# Optical-phonon-limited injection velocity and saturation current of a degenerate 2DEG

The source end of a gated HEMT channel holds a sheet density $n_s$ of electrons. This page derives the largest current per unit width, $J_{sat}$, that these electrons can carry when fast optical-phonon emission limits the imbalance between forward and backward motion. The injection velocity follows as $v_{inj}=J_{sat}/(q n_s)$.

## Premises and conventions

Here $q>0$ is the elementary charge, $x$ points from source to drain, and $J$ is the magnitude of the current per unit width. Energies are measured from the subband bottom.

1. **Band.** One subband is occupied. It is isotropic and parabolic, $E=\hbar^2k^2/(2m)$, with spin degeneracy 2. The gate fixes $n_s$.
2. **Occupation.** At $T=0$ the forward states ($k_x>0$) are full up to energy $E_+$ and empty above it. The backward states ($k_x<0$) are full up to $E_-$ and empty above it, with $E_+\ge E_-\ge 0$. The corresponding wavenumbers are $k_+$ and $k_-$. If no backward state is occupied, $E_-=0$ and $k_-=0$.
3. **Phonons.** The optical phonons have a single energy $\hbar\omega_{op}$ and couple states of any wavevector difference. At $T=0$ there are none to absorb. Emission is taken to be so fast that a steady distribution contains no electron able to emit. Other scattering is left out.
4. **Saturation.** The drain bias drives the current to the largest value that premises 1–3 permit.

## Step 1: the phonon condition

An electron at energy $E$ can emit a phonon if an empty state exists at $E-\hbar\omega_{op}\ge 0$.

- Forward final states are full, because they lie below $E_+$.
- Backward final states are empty if they lie above $E_-$.

The most energetic electrons sit at $E_+$. Emission is therefore blocked for every electron when

$$E_+-E_-\le\hbar\omega_{op}.$$

In terms of wavenumbers, with

$$D=k_+^2-k_-^2,\qquad k_0^2=\frac{2m\omega_{op}}{\hbar},$$

the condition reads $0\le D\le k_0^2$.

When both families are occupied, $E_+$ and $E_-$ are their quasi-Fermi levels, and the condition limits the difference of those levels to one phonon energy.

## Step 2: density and current

The density of states in $k$-space, per unit area and including spin, is $2/(2\pi)^2$. Each family fills a half disk. A half disk of radius $k_+$ contributes

$$\frac{2}{(2\pi)^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^{k_+}k\,dk=\frac{k_+^2}{4\pi}.$$

Adding the backward half disk gives

$$n_s=\frac{k_+^2+k_-^2}{4\pi}.$$

The velocity along $x$ is $\hbar k\cos\theta/m$. The forward half disk therefore carries

$$\frac{2q}{(2\pi)^2}\,\frac{\hbar}{m}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta\int_0^{k_+}k^2\,dk=\frac{q\hbar k_+^3}{3\pi^2m},$$

since the angular integral equals 2 and the radial one $k_+^3/3$. The backward half disk carries the same expression in $k_-$ with opposite sign, so

$$J=\frac{q\hbar}{3\pi^2m}\left(k_+^3-k_-^3\right).$$

## Step 3: the largest current at fixed density

The sum $k_+^2+k_-^2=4\pi n_s$ and the difference $D$ give

$$k_\pm^2=2\pi n_s\pm\frac{D}{2}.$$

Hence $d(k_\pm^3)/dD=\pm\tfrac34k_\pm$, and

$$\frac{dJ}{dD}=\frac{q\hbar}{4\pi^2m}\,(k_++k_-)>0.$$

The current grows with $D$, so saturation means the largest permitted $D$. Two bounds apply: $D\le k_0^2$ from phonon emission, and $D\le4\pi n_s$ from $k_-^2\ge0$. Thus

$$D_{sat}=\min\left(k_0^2,\;4\pi n_s\right).$$

The two bounds coincide at the density

$$n_0=\frac{k_0^2}{4\pi}=\frac{m\omega_{op}}{2\pi\hbar}.$$

## Step 4: the two regimes

**Density up to $n_0$.** Here $D_{sat}=4\pi n_s$, so $k_-=0$ and $k_+=\sqrt{4\pi n_s}$. All electrons move forward, and none has enough energy to emit a phonon. With $(4\pi)^{3/2}=8\pi^{3/2}$,

$$J_{sat}=\frac{8q\hbar}{3\sqrt{\pi}\,m}\,n_s^{3/2},\qquad v_{inj}=\frac{8\hbar}{3\sqrt{\pi}\,m}\,n_s^{1/2}\qquad(n_s\le n_0).$$

**Density from $n_0$ upwards.** Here $D_{sat}=k_0^2=4\pi n_0$, so $k_\pm^2=2\pi(n_s\pm n_0)$. With $(2\pi)^{3/2}/(3\pi^2)=2\sqrt2/(3\sqrt\pi)$,

$$J_{sat}=\frac{2\sqrt2\,q\hbar}{3\sqrt\pi\,m}\left[(n_s+n_0)^{3/2}-(n_s-n_0)^{3/2}\right]\qquad(n_s\ge n_0).$$

At $n_s=n_0$ the bracket is $2\sqrt2\,n_0^{3/2}$, and both expressions agree.

## Step 5: the high-density limit

Put $u=n_0/n_s\le1$. The bracket becomes $3u\,n_s^{3/2}R(u)$ with

$$R(u)=\frac{(1+u)^{3/2}-(1-u)^{3/2}}{3u}=1-\frac{u^2}{24}-\dots$$

Inserting $n_0=m\omega_{op}/(2\pi\hbar)$ cancels both $m$ and $\hbar$ in the prefactor:

$$J_{sat}=\frac{q\,\omega_{op}\sqrt{2\pi n_s}}{\pi^2}\,R(n_0/n_s).$$

As $n_s/n_0\to\infty$, $R\to1$ and

$$J_{sat}\to\frac{q\,\omega_{op}\sqrt{2\pi n_s}}{\pi^2},\qquad v_{inj}\to\frac{\omega_{op}}{\pi^2}\sqrt{\frac{2\pi}{n_s}}.$$

The size of the correction follows from the binomial series. Odd powers survive in the numerator of $R$. For an odd power $j\ge3$, the coefficient of $(1+u)^{3/2}$ contains the positive factors $\tfrac32$ and $\tfrac12$ followed by $j-2$ negative ones. Since $j-2$ is odd, the coefficient is negative. So $R$ falls as $u$ rises, from 1 at $u\to0$ to $R(1)=2\sqrt2/3$. For every $n_s\ge n_0$ the current therefore lies between 0.943 and 1 times its limiting form.

## Step 6: why the mass drops out

Write the current as an integral over the wavenumbers that have no occupied backward partner, and use $k\,dk=(m/\hbar^2)\,dE$:

$$J=\frac{q\hbar}{\pi^2m}\int_{k_-}^{k_+}k^2\,dk=\frac{q}{\pi^2\hbar}\int_{E_-}^{E_+}k(E)\,dE.$$

For $n_s\ge n_0$ the energy window has width $\hbar\omega_{op}$. The current is then $q\omega_{op}/\pi^2$ times the mean of $k$ over the window. At high density $k_+$ and $k_-$ both approach $\sqrt{2\pi n_s}$, a value set by the density without the mass. This reproduces the limit of Step 5.

## Step 7: the velocity peaks at $n_0$

Below $n_0$ the velocity rises as $n_s^{1/2}$. Above $n_0$, with $x=n_s/n_0$, it is proportional to

$$f(x)=\frac{(x+1)^{3/2}-(x-1)^{3/2}}{x}.$$

Differentiating and collecting the square roots,

$$x^2f'(x)=\sqrt{x+1}\left(\frac x2-1\right)-\sqrt{x-1}\left(\frac x2+1\right).$$

- For $1<x\le2$ the first term is zero or negative and the subtracted one is positive, so $f'<0$.
- For $x>2$ both products are positive, and their squares can be compared: $(x-1)(x+2)^2-(x+1)(x-2)^2=6x^2-8>0$. The subtracted product is larger, so again $f'<0$.

The velocity therefore has its maximum at $n_s=n_0$. Inserting $n_0$ into the low-density formula gives

$$v_{max}=\frac{4}{3\pi}\sqrt{\frac{2\hbar\omega_{op}}{m}}.$$

The current keeps rising beyond $n_0$, because the derivative of its bracket, $\tfrac32\left(\sqrt{n_s+n_0}-\sqrt{n_s-n_0}\right)$, is positive. Added gate charge raises the current even while it lowers the velocity.

| Regime | $J_{sat}$ | $v_{inj}$ |
|---|---|---|
| $n_s\le n_0$ | $\propto n_s^{3/2}$ | $\propto n_s^{1/2}$ |
| $n_s=n_0$ | both formulas agree | maximum, $v_{max}$ |
| $n_s/n_0\to\infty$ | $\propto n_s^{1/2}$ | $\propto n_s^{-1/2}$ |

## Numerical illustration: a model InGaAs channel

Take a model channel of the InGaAs kind with an assumed phonon energy $\hbar\omega_{op}$ of 33 meV and an assumed effective mass of 0.04 electron masses. The gate sets $n_s$ to 2 × 10¹² cm$^{-2}$. The results below belong to this model at $T=0$.

1. **Regime.** The phonon frequency is $\omega_{op}$ = 5.01 × 10¹³ s$^{-1}$, which gives $n_0$ = 2.76 × 10¹¹ cm$^{-2}$. The chosen density is 7.25 times $n_0$, so the high-density formula applies.
2. **Wavenumbers.** From $k_\pm^2=2\pi(n_s\pm n_0)$, $k_+$ = 0.378 nm$^{-1}$ and $k_-$ = 0.329 nm$^{-1}$.
3. **Energies.** The filling levels are $E_+$ = 136.2 meV and $E_-$ = 103.2 meV. They differ by one phonon energy, as required.
4. **Current.** The full formula gives $J_{sat}$ = 288 A/m, which is the same number in mA/mm. The limiting form of Step 5 is larger by 0.080 percent.
5. **Velocity.** Dividing by $qn_s$ gives $v_{inj}$ = 9.00 × 10⁶ cm/s. The maximum, reached at $n_s=n_0$, is $v_{max}$ = 2.29 × 10⁷ cm/s.

At the chosen density the model channel thus injects electrons at 0.393 of its maximum velocity, while its current is 2.85 times the current at $n_0$.

Sheet density $n_s$ is varied in the plot of $v_{inj}$, with the phonon energy held at 33 meV and the effective mass at 0.04 electron masses. The full result follows the low-density formula up to its maximum at $n_0$, then falls and approaches the high-density limit from below.

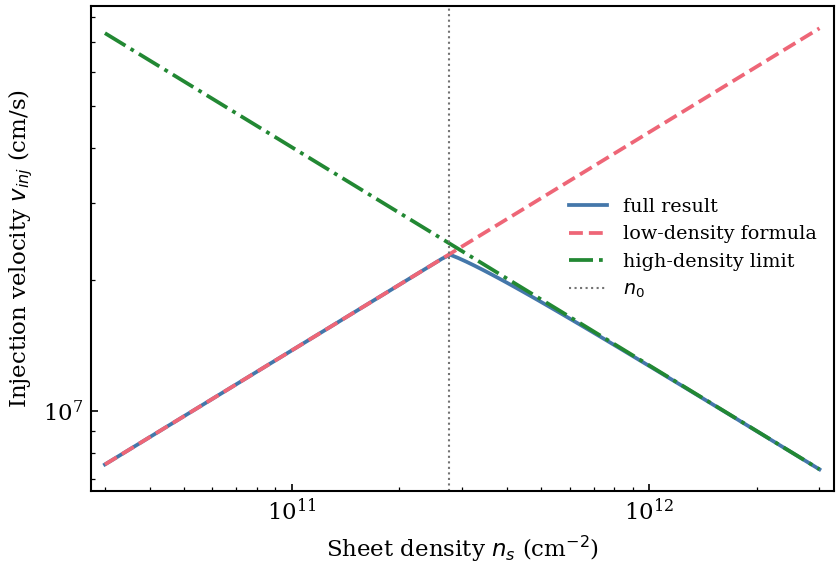

